Appendix. Resistive output-capacitance loss in an undepleted drift layer

Model and conventions

A p-type drift layer occupies 0 ≤ x ≤ W. It has a uniform acceptor density N and a permittivity ε, and it contains neither donors nor conduction electrons. At x = 0 lies a blocking contact, a Schottky metal or a heavily doped n-type region, which no carrier crosses and inside which no voltage drops. At x = W lies an ohmic contact, which takes up or supplies holes without resistance. The elementary charge q is positive. Fields and current densities are counted positive along +x, so a positive current drives the layer toward larger reverse bias. Charges, capacitances, energies and powers are given per unit area.

The solutions rest on four premises.

(P1) A sharp edge at x = s(t), carrying no sheet charge, divides the layer. The depleted region 0 < x < s has no holes and a charge density −qN. The region s < x < W is neutral and has a uniform hole density p.

(P2) Holes move by drift, with a mobility μ that is independent of field and position. Diffusion and the generation of electron–hole pairs are omitted. The neutral region has the conductivity σ = qpμ.

(P3) The fields are one-dimensional and quasi-electrostatic, and the temperature is uniform and constant.

(P4) In Problems 1 to 6 all acceptors are ionised, so that p = N and σ = qNμ. Problem 7 replaces this premise.

A passage of the edge from s = 0 to s = W is called a charging stroke, and the passage back is called a return stroke.

Problem 1. Field, current and motion of the edge

A terminal current density J(t) flows through the layer. Find the field profile, the equation of motion of the edge, the voltage across the layer and the charge on the blocking contact.

Solution. Let ρ be the charge density, E the field and j the conduction current density. Gauss's law, ε ∂E/∂x = ρ, and charge continuity, ∂ρ/∂t + ∂j/∂x = 0, together give ∂(j + ε ∂E/∂t)/∂x = 0. The sum of conduction and displacement current is therefore the same in every plane, and it equals the terminal current:

J(t) = j + ε ∂E/∂t.   (1)

In the neutral region ρ = 0, so the field has a uniform value Eₙ(t). The field is continuous at the edge, and in the depleted region its slope is −qN/ε. Hence

E = Eₙ + qN(s − x)/ε for 0 < x < s,
E = Eₙ for s < x < W.   (2)

From here on j denotes the conduction current density in the neutral region, j = σEₙ. With the dielectric relaxation time τ = ε/σ, equation (1) in that region reads

J = σEₙ + ε dEₙ/dt = j + τ dj/dt.   (3)

The depleted region has no carriers, so there the whole of J is displacement current. Differentiating the first line of (2) at fixed x gives J = ε dEₙ/dt + qN ds/dt. Comparison with (3) yields

qN ds/dt = j.   (4)

The edge thus advances at the rate at which conduction carries holes away from it.

The potential drop V from x = 0 to x = W is the integral of (2). It is the sum of the applied reverse bias and the constant built-in voltage V_bi. The charge on the blocking contact is Q = εE(0), and by (1) it obeys dQ/dt = J. The two quantities are

V = EₙW + qNs²/(2ε),
Q = qNs + εEₙ.   (5)

The layer is said to be at rest when Eₙ = 0. Then dQ/dV = ε/s, which is the layer's contribution to the output capacitance of a device. At rest and at full depletion, s = W, the charge, the peak field and the voltage are

Q₀ = qNW,  E₀ = qNW/ε,  V₀ = qNW²/(2ε).   (6)

Problem 2. Stored energy and heat

Find the field energy U of the layer. Show that the work V dQ supplied to the layer exceeds dU by the Joule heat of the neutral region, and express that heat through the displacement of the edge.

Solution. Integrating εE²/2 over the profile (2) gives

U = εEₙ²W/2 + qNEₙs²/2 + q²N²s³/(6ε).   (7)

At rest and at full depletion this becomes U₀ = q²N²W³/(6ε) = Q₀²W/(6ε).

The state of the layer is fixed by the two variables Eₙ and s. With the help of (5), the partial derivatives of (7) are

∂U/∂Eₙ = εEₙW + qNs²/2 = εV,
∂U/∂s = qNEₙs + q²N²s²/(2ε) = qN[V − Eₙ(W − s)].

Since dQ = ε dEₙ + qN ds, the terms containing V add up to V dQ, and

V dQ = dU + dH,  with dH = qNEₙ(W − s) ds.   (8)

Substituting Eₙ = j/σ, and then using (4), gives two forms of dH:

dH = (qN/σ) j (W − s) ds = (j²/σ)(W − s) dt.   (9)

The second form is the Joule power density j²/σ multiplied by the width W − s of the neutral region and by the time dt. It identifies H as heat, and it is non-negative for either direction of the current. The depleted region contributes nothing to H, because it carries no conduction current. The first form is an integral over the position of the edge, so it gives the heat of any stroke for which j is known as a function of s.

Problem 3. The heat of a charging stroke at constant current

The layer is charged from s = 0 to s = W at a constant displacement current density J > 0 in the depleted region. Take the field in the neutral region to have its steady value throughout; such a stroke is called steady. Find the heat, explain its dependence on the doping, and find how it is distributed along the stroke.

Solution. For constant J the time-independent solution of (3) is j = J, with the neutral field Eₙ = E₁ = J/σ. By (4) the edge moves at the constant speed J/(qN), so that s = Jt/(qN). The stroke lasts

tₛ = qNW/J = Q₀/J.   (10)

Let R = W/σ be the area-specific resistance of the undepleted layer. The neutral region has the width W(1 − t/tₛ), so by (9) the dissipated power is RJ²(1 − t/tₛ). It falls linearly from RJ² to zero, and its time integral is

H₁ = RJ²tₛ/2 = RQ₀J/2 = qNJW²/(2σ).   (11)

With σ = qNμ from (P4), the acceptor density cancels:

H₁ = JW²/(2μ).   (12)

At given J, W and μ, the heat of a steady stroke is independent of the doping. In (11) the resistance R is proportional to 1/N and the charge Q₀ is proportional to N, and their product is RQ₀ = W²/μ.

The same result follows from the motion of the individual holes. Each hole drifts at the speed μE₁ = J/(qN), which is also the speed of the edge, so the holes leave the layer as a rigid block. A hole that starts at x travels the distance W − x under the force qE₁ and hands the work qE₁(W − x) to the lattice. There are N dx such holes in a slice dx, and the sum over all slices is qNE₁W²/2. Inserting E₁ = J/(qNμ) returns (12). Doubling N doubles the number of holes and halves the force on each, while the mean path stays W/2.

For a partial stroke from s₁ to s₂, the first form of (9) with j = J and qN/σ = 1/μ gives

H = J[(W − s₁)² − (W − s₂)²]/(2μ).   (13)

Putting s₁ = 0 and s₂ = W/2 shows that 3/4 of H₁ is released in the first half of the stroke. During that half the space-charge term qNs²/(2ε) of the voltage rises to V₀/4.

A layer at rest with no applied bias has V = V_bi. If V_bi < V₀, equations (5) and (6) place its edge at s₁ = W√(V_bi/V₀). By (13), a steady stroke from this position to full depletion releases the heat H₁[1 − √(V_bi/V₀)]².

Problem 4. The return stroke and the charge–voltage loop

The layer is returned from s = W to s = 0 by a steady stroke with the current density −J. Find the heat of the round trip. Confirm it by evaluating the work ∮V dQ around the closed cycle.

Solution. On the return stroke j = −J. If t is counted from the start of this stroke, the neutral region has the width Wt/tₛ. By (9) the power is RJ²t/tₛ, which rises linearly from zero to RJ². Its integral is again RJ²tₛ/2 = H₁. The round trip therefore dissipates

H₂ = 2H₁ = JW²/μ.   (14)

To close the cycle, the neutral field has to be reversed at each end. Let each reversal be made by a current pulse of vanishing duration that carries the charge ∓2εE₁. The field Eₙ stays bounded during the pulse, so by (4) the edge does not move and by (9) no heat is released. The cycle then has four legs, on each of which V and dQ follow from (5).

Leg A. The edge moves from 0 to W at Eₙ = E₁, with dQ = qN ds. The work is E₁WQ₀ + U₀.

Leg B. The field Eₙ goes from E₁ to −E₁ at s = W, with dQ = ε dEₙ. The term EₙW integrates to zero, and the work is −2εE₁V₀. By (6) this equals −E₁WQ₀.

Leg C. The edge moves from W to 0 at Eₙ = −E₁. The work is E₁WQ₀ − U₀.

Leg D. The field Eₙ goes from −E₁ to E₁ at s = 0. Here V = EₙW, and the work is zero.

The stored energy U₀ cancels between legs A and C, and the sum of the four legs is

∮V dQ = E₁WQ₀ = (J/σ) qNW² = JW²/μ,

in agreement with (14). The constant V_bi contributes nothing to an integral around a closed cycle, so the loop of applied bias against charge encloses the same area.

If the return stroke has a current density of different magnitude J′, the two heats add to (J + J′)W²/(2μ). If equal strokes are repeated at a frequency ν, with 2tₛ ≤ 1/ν and the layer at rest between strokes, the mean dissipated power is νH₂ = νJW²/μ.

Problem 5. A stroke that starts from rest

Let the layer be at rest with s = 0, and let a constant terminal current density J be switched on at t = 0. The neutral field now has to build up. Bound the difference between the heat H of this charging stroke and the steady value H₁.

Solution. The solution of (3) with j(0) = 0, and the integral of (4), are

j = J[1 − exp(−t/τ)],
s = (J/(qN)) [t − τ + τ exp(−t/τ)].

The conduction current rises monotonically and stays below J. The position s grows without bound in this formula, so the edge reaches W at a finite time.

Both H and H₁ are integrals of the first form of (9) from s = 0 to s = W, the former with j and the latter with J. Their difference is

H₁ − H = (qN/σ) ∫ (J − j)(W − s) ds.

Equation (3) gives J − j = τ dj/dt, and (4) gives ds = j dt/(qN). Because j is monotonic, it can serve as the variable of integration:

H₁ − H = (τ/σ) ∫ (W − s) j dj.   (15)

The integral runs from j = 0 to the value reached at full depletion, which is less than J. The integrand is positive inside this range, and W − s does not exceed W. The right-hand side therefore lies between zero and (τ/σ)WJ²/2 = RJ²τ/2. Division by H₁ = RJ²tₛ/2, with tₛ still defined by (10), gives

0 < (H₁ − H)/H₁ < τ/tₛ.   (16)

The steady value is thus an upper bound on the heat of a stroke from rest, and it overstates that heat by less than the fraction τ/tₛ of H₁. The condition under which (12) describes a stroke from rest is τ ≪ tₛ. Under (P4) this condition reads J ≪ q²N²μW/ε.

Problem 6. Stored energy, stroke time and waveform

(a) Compare H₁ with the stored energy U₀. (b) Express H₁ through the stroke time, and through the voltage and peak field at full depletion. (c) Find how far the heat can be lowered by shaping the current, if the edge has to cross the layer in the same time tₛ.

Solution. (a) Inserting J = Q₀/tₛ in (11) gives H₁ = RQ₀²/(2tₛ) = Q₀²W/(2σtₛ). Dividing by U₀ = Q₀²W/(6ε) gives

H₁/U₀ = 3τ/tₛ,  H₂/U₀ = 6τ/tₛ.   (17)

The ratio τ/tₛ that bounds the start-up correction in (16) therefore also sets the heat as a fraction of the stored energy. The heat tends to zero for a slow stroke, whereas U₀ does not depend on the speed.

(b) Inserting J = qNW/tₛ in (12) gives H₁ = qNW³/(2μtₛ). At a fixed stroke time and width the heat is proportional to N, because a more heavily doped layer needs a larger current to be emptied in that time. The independence of doping in (12) is a statement about fixed current density.

From (6), W = 2V₀/E₀. Equation (12) then becomes H₁ = 2JV₀²/(μE₀²). Among layers that reach full depletion at the same voltage and are driven at the same current density, the heat is inversely proportional to μE₀².

(c) Let j(s) > 0 be any conduction current that carries the edge from 0 to W in the time tₛ. Equations (9) and (4) give

H = (qN/σ) ∫ j (W − s) ds,  tₛ = qN ∫ ds/j,

with both integrals running from 0 to W. The Cauchy–Schwarz inequality, applied to the functions √(j(W − s)) and 1/√j, gives

H tₛ ≥ (q²N²/σ) [∫ √(W − s) ds]² = (q²N²/σ)(4/9)W³ = (4/9)RQ₀².

The steady stroke of the same duration has H₁tₛ = RQ₀²/2. Therefore

H ≥ (8/9)H₁.   (18)

Equality requires the two functions to be proportional, that is j ∝ 1/√(W − s), a current that grows without bound at the end of the stroke. No waveform with j > 0 and the same duration saves more than 1/9 of the heat of the steady stroke.

Problem 7. Incomplete ionisation

Replace (P4) by the following premise. The acceptors have a single level at an energy Δ above the valence band edge, with a degeneracy factor g. They stay in local equilibrium with the holes throughout the stroke, and the holes obey Boltzmann statistics with an effective density of states N_V. Find H₁ and the range of doping over which (12) is recovered to a prescribed tolerance.

Solution. Let η be the height of the Fermi level above the valence band edge, T the temperature and k_B Boltzmann's constant. The densities of holes and of ionised acceptors are

p = N_V exp(−η/(k_B T)),
N⁻ = N/[1 + g exp((Δ − η)/(k_B T))].

The second relation gives N⁻/(N − N⁻) = (1/g) exp((η − Δ)/(k_B T)). Multiplying by the first eliminates η:

pN⁻/(N − N⁻) = K,  with K = (N_V/g) exp(−Δ/(k_B T)).   (19)

In the neutral region p = N⁻ = fN, which defines the ionised fraction f. Equation (19) becomes f²N = K(1 − f), and its positive root is

f = 2/[1 + √(1 + 4N/K)].   (20)

In the depleted region p tends to zero, and (19) then requires N − N⁻ to vanish. All acceptors there are ionised, and the charge density is −qN, as (P1) states.

The acceptor density entered Problems 1 to 6 in two ways, through the space charge qN and through the conductivity σ. The first is unchanged, so Q₀, E₀, V₀, U₀ and tₛ keep their values. The second becomes σ = qfNμ. Equations (11) and (15) to (18) hold as written with this σ, and in (12) to (14) the mobility is replaced by fμ. The Joule heats of the neutral region are

H₁ = JW²/(2fμ),  H₂ = JW²/(fμ).   (21)

The holes now drift at the speed J/(qfN), which exceeds the speed J/(qN) of the edge by the factor 1/f. The flux of holes away from the moving edge is fN times the difference of these speeds, or (1 − f)J/q. This equals the rate at which the edge overtakes neutral acceptors, whose density is (1 − f)N, and makes each of them release a hole.

Dividing f²N = K(1 − f) by fK gives 1/f = 1 + fN/K. The heat (21) therefore exceeds the value (12) by the fraction fN/K, which is less than N/K. The fraction f decreases as N increases, so it is at least a prescribed value f₀ when

N ≤ K(1 − f₀)/f₀².   (22)

In this range H₁ lies between JW²/(2μ) and 1/f₀ times that value. In the opposite limit N ≫ K, equation (20) gives f ≈ √(K/N), and H₁ grows as √N.

Problem 8. A boron-doped diamond drift layer at 250 °C

A model of a boron-doped diamond drift layer has the width W = 80 μm and the acceptor density N = 2 × 10¹⁴ cm⁻³, and it is held at 250 °C. It is charged and discharged by steady strokes with J = 10 A/cm², repeated at ν = 1 MHz.

The static dielectric constant of diamond is 5.7 (compiled value at 300 K, Ioffe Institute), and it is assumed to be unchanged at the operating temperature. The other parameters are assumed values of the model at that temperature. Boron is represented by one acceptor level with Δ = 0.37 eV and g = 4. The valence band has N_V = 4 × 10¹⁹ cm⁻³, the hole mobility is μ = 500 cm²/(V s) at every doping considered, and the built-in voltage is V_bi = 2 V. The results below are those of this model.

(a) Find how close the layer is to full ionisation, and the largest doping for which f is at least f₀ = 0.9. (b) Find the heat per stroke, the heat per cycle and the mean power. (c) Evaluate the effects of a start from rest and of the built-in voltage. (d) Compare layers of different doping at the same W and J.

Solution. (a) The absolute temperature is T = 523.1 K, so k_B T = 45.1 meV. Equation (19) gives K = 2.73 × 10¹⁵ cm⁻³, and (20) gives f = 0.936. The neutral region holds p = 1.87 × 10¹⁴ holes per cm³. By (22), f is at least 0.9 for N up to 3.37 × 10¹⁴ cm⁻³. The layer lies within this range, and in this sense it is near full ionisation.

(b) From (6), full depletion takes the charge Q₀ = 256 nC/cm² and is reached at V₀ = 2.03 kV, with a peak field E₀ = 0.508 MV/cm. The stored energy is U₀ = 174 μJ/cm². By (10) each stroke lasts tₛ = 25.6 ns, so both strokes fit within one period.

With σ = qfNμ, the undepleted layer has the resistance R = 0.534 Ω cm², and the field in its neutral region during a stroke is E₁ = 667 V/cm. The dissipated power starts at RJ² = 53.4 W/cm² and falls linearly to zero during the charging stroke.

The full-ionisation result (12) is

JW²/(2μ) = 0.640 μJ/cm².

Equation (21) raises it by 6.9 %, to

H₁ = 0.684 μJ/cm².

The equal return stroke doubles this to H₂ = 1.37 μJ/cm², and the mean power is νH₂ = 1.37 W/cm².

(c) The dielectric relaxation time is τ = 33.7 ps. By (16), a start from rest lowers the heat of the charging stroke by less than τ/tₛ = 0.13 %. By (17), the heat per cycle is 6τ/tₛ = 0.79 % of the stored energy.

With no applied bias the edge lies at W√(V_bi/V₀) = 2.51 μm. A steady stroke that starts there instead of at s = 0 releases 0.642 μJ/cm², which is 6.2 % less than H₁.

(d) Equations (10), (20) and (21), together with R = W/(qfNμ), give the following values for complete steady strokes.

N (cm⁻³) | f | R (Ω cm²) | tₛ (ns) | H₁ (μJ/cm²)
5 × 10¹³ | 0.982 | 2.03 | 6.41 | 0.652
10¹⁴ | 0.966 | 1.03 | 12.8 | 0.663
2 × 10¹⁴ | 0.936 | 0.534 | 25.6 | 0.684
10¹⁵ | 0.778 | 0.128 | 128 | 0.823

The last row lies outside the range (22), and its heat exceeds JW²/(2μ) by 29 %. The first three rows lie inside that range. Across them the resistance falls by a factor of 3.81 and the stroke time grows by a factor of 4, while the heat changes by 5.0 %. For these three layers the doping-independent values JW²/(2μ) = 0.640 μJ/cm² per stroke and JW²/μ = 1.28 μJ/cm² per cycle are exceeded by at most 6.9 %.

The heat H₁ of a steady stroke, from (20) and (21), is plotted against the acceptor density at W = 80 μm, J = 10 A/cm² and 250 °C, with the four tabulated layers shown as points. At low doping it approaches the full-ionisation value (12), and it stays within 11 % of that value up to the marked limit (22), N = 3.37 × 10¹⁴ cm⁻³, where f = 0.9. Beyond this limit a growing share of the acceptors in the neutral region holds on to its holes, and the heat rises well above the doping-independent value.

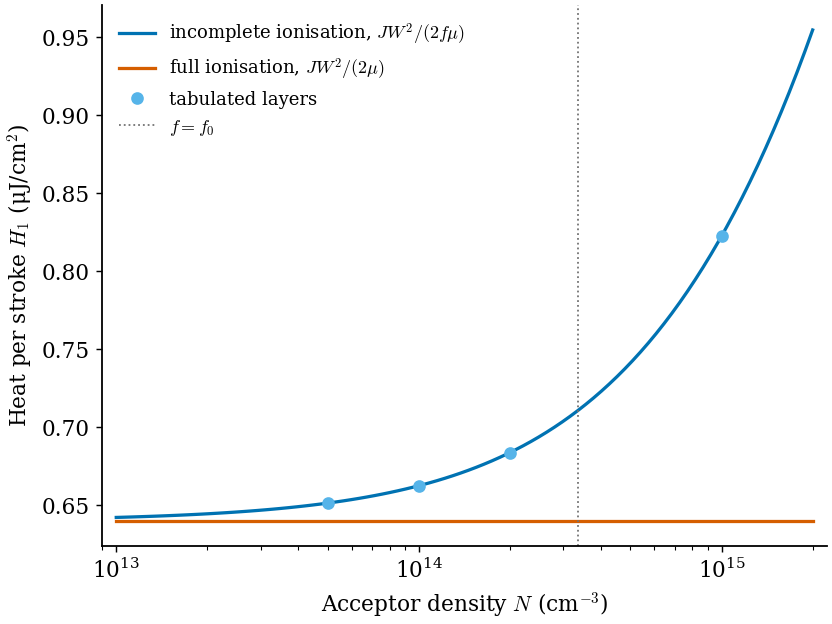

